The single-crystal films and the patterned lines constrain the same resistivities in different ways. In the films (Fig. 1a), the intercept is the bulk resistivity and the slope measures surface scattering. Although the intercepts differ threefold, the slopes are similar, about 26 and 22 μΩ cm nm for metals 1 and 2. Confinement therefore adds comparable absolute amounts to both resistivities, which lowers their ratio. In lines, that ratio can be obtained from the width $w^*$ at which the two metals have equal resistance per length. There the resistivity ratio must equal the ratio of conducting areas, which for the liners used here is

$$\frac{\rho_2}{\rho_1}=\frac{(w^*-0.8)(2.4w^*-0.4)}{(w^*-5.4)(2.4w^*-2.7)},\qquad w^*\text{ in nm}.$$

A measured $w^*$ would thus give the ratio from geometry alone. In Fig. 1b, $w^*$ is itself a model result, set by the assumed bulk resistivities and scattering parameters: the black contour meets the upper dashed line near 22 nm, so the model predicts that such a measurement would return $\rho_2/\rho_1\approx1.3$.

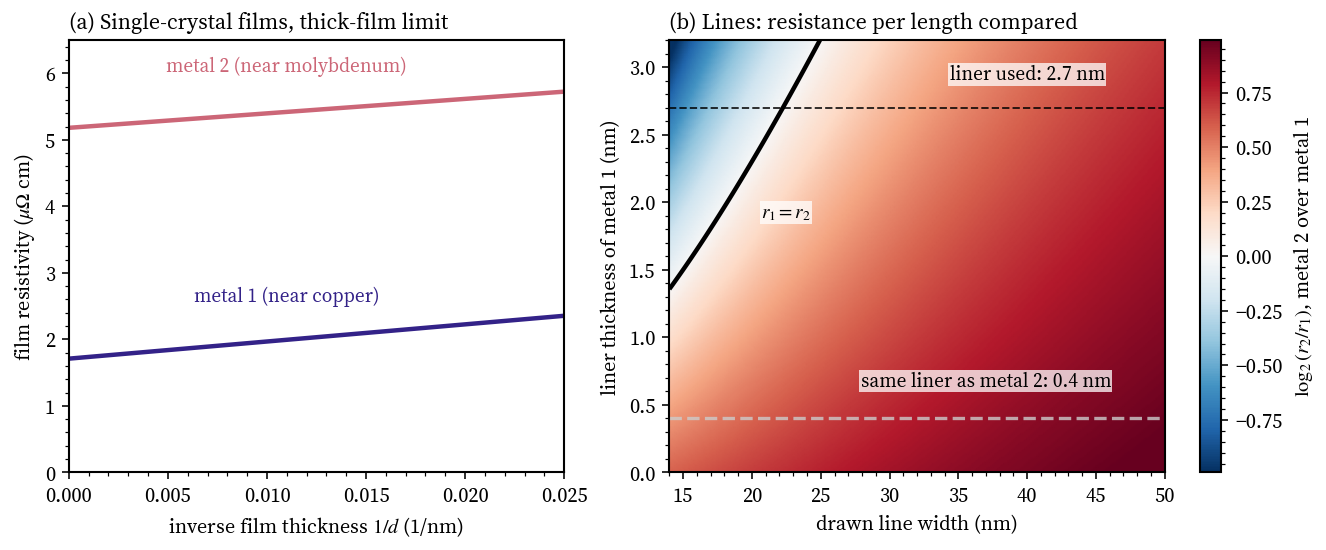

**Figure 1.** Calculated size effects for two model metals with parameters near those of copper (metal 1) and molybdenum (metal 2). **(a)** Resistivity of single-crystal films against inverse thickness $1/d$, in the thick-film limit with diffuse surfaces. **(b)** Base-2 logarithm of the ratio of line resistances per length, $r_2/r_1$, against drawn width and the liner thickness of metal 1; the liner of metal 2 is fixed at 0.4 nm. Red: metal 1 has the lower resistance; blue: metal 2 does; black contour: equality. Dashed lines mark metal 1 liners of 2.7 and 0.4 nm. Lines have a height-to-width ratio of 2.4, non-conducting liners on both walls and the bottom, grains as large as the metal width, and a grain-boundary reflection coefficient of 0.31.

The film intercepts and slopes alone do not reproduce this value. Multiplying each slope by the sum of the inverse metal width and height at $w^*$, then adding the intercept, gives about 3.7 and 6.6 μΩ cm, a ratio of 1.8. With surface scattering only, metal 1 would still have the less resistive line at this width. The difference comes from grain boundaries, which are absent from the films: in the line model they add about 2.5 μΩ cm to metal 1 and 1.7 μΩ cm to metal 2, bringing the ratio down to 1.3. A measured crossover would thus test the grain-boundary term, which the film slopes cannot. It also depends on the liner: directly below the crossing, on the lower dashed line, the map is red, because metal 1 has regained conducting area and is less strongly confined. Since the metal widths at $w^*$ are well below the 40.2 nm mean free path of metal 1, the thick-limit surface term, and hence this partition, is only a guide.

Time and hardware: the calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
